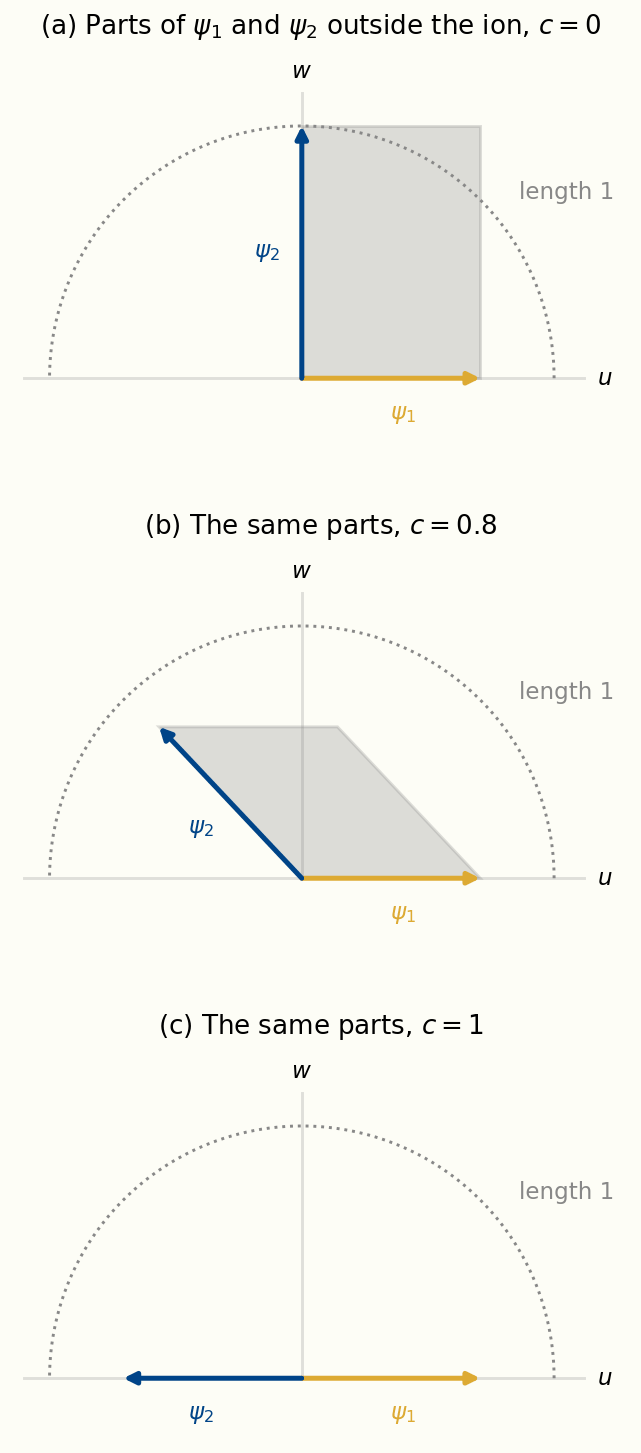

Two electrons of the same spin have just met a model ion that has a single bound orbital $\chi$. Elsewhere they can occupy two further orbitals, $u$ and $w$; all three are orthonormal. The pair is described by one Slater determinant, built from

$$\psi_1=\frac{\chi+u}{\sqrt2},\qquad \psi_2=c\,\frac{\chi-u}{\sqrt2}+s\,w,\qquad s=\sqrt{1-c^2}.$$

The arrows show what remains of each orbital when its $\chi$ component is removed. The squared length of an arrow is therefore the weight of that orbital outside the ion. What is the probability $P_0$ that the ion is left with neither electron?

Both electrons must then be outside, one in $u$ and one in $w$. The amplitude for this is the $2\times2$ determinant of the arrows' components, and such a determinant is an area, up to sign. Hence

$$P_0=(\text{shaded area})^2 .$$

In panel (a) the arrows are perpendicular, and the area is simply the product of their lengths. With squared lengths $\tfrac12$ and $1$, the ion is empty half the time.

In panel (b) the gold arrow is unchanged, so the area depends only on how high the upper edge of the parallelogram lies above the $u$ axis. Read that height, taking the radius of the dotted arc as 1. Square it and halve the result: $P_0$ comes out a little below 0.2. The product of the two squared arrow lengths is larger, about 0.34. That product would be the answer if each orbital decided separately whether its electron stayed outside. The determinant multiplies it by $\sin^2\theta$, where $\theta$ is the angle between the arrows. Only the part of one arrow perpendicular to the other helps to place a second electron outside.

Panel (c) takes this to its limit. Neither arrow is short: each orbital still has half its weight outside, and separate decisions would leave the ion empty with probability $\tfrac14$. Yet there is no shaded region, and $P_0=0$. Both outside parts lie along the same line, so together they offer only one orbital outside the ion. Two electrons of the same spin cannot share it.

The arrows also show where the other electron must be. Add them in panel (c): the outside parts cancel. The sum $\psi_1+\psi_2$ therefore has no component outside the ion at all; normalized, it is $\chi$ itself. The difference, normalized in the same way, is $u$. Replacing two occupied orbitals by these orthonormal combinations changes a Slater determinant by at most a phase, so the state in panel (c) is exactly "one electron in $\chi$, one in $u$". The half-and-half weights belonged to the choice of orbitals, and the number of electrons on the ion does not fluctuate.

This gives a general criterion. For $N$ electrons in one determinant, the area becomes the $N$-dimensional volume spanned by the outside parts, and $P_0$ is its square. The volume vanishes precisely when the outside parts are linearly dependent, that is, when some combination of the occupied orbitals lies entirely on the ion. An empty ion is then impossible, however much of each individual orbital lies elsewhere.

The same geometry limits the ion from the other side. The parts of $\psi_1$ and $\psi_2$ *on* the ion, which are not drawn, are $\chi/\sqrt2$ and $c\,\chi/\sqrt2$. Both are multiples of the single orbital $\chi$, so they never enclose an area, and double occupation has probability zero in all three panels. In panel (c) the inside and the outside are each restricted to one line. Neither can take both electrons, and each must take one.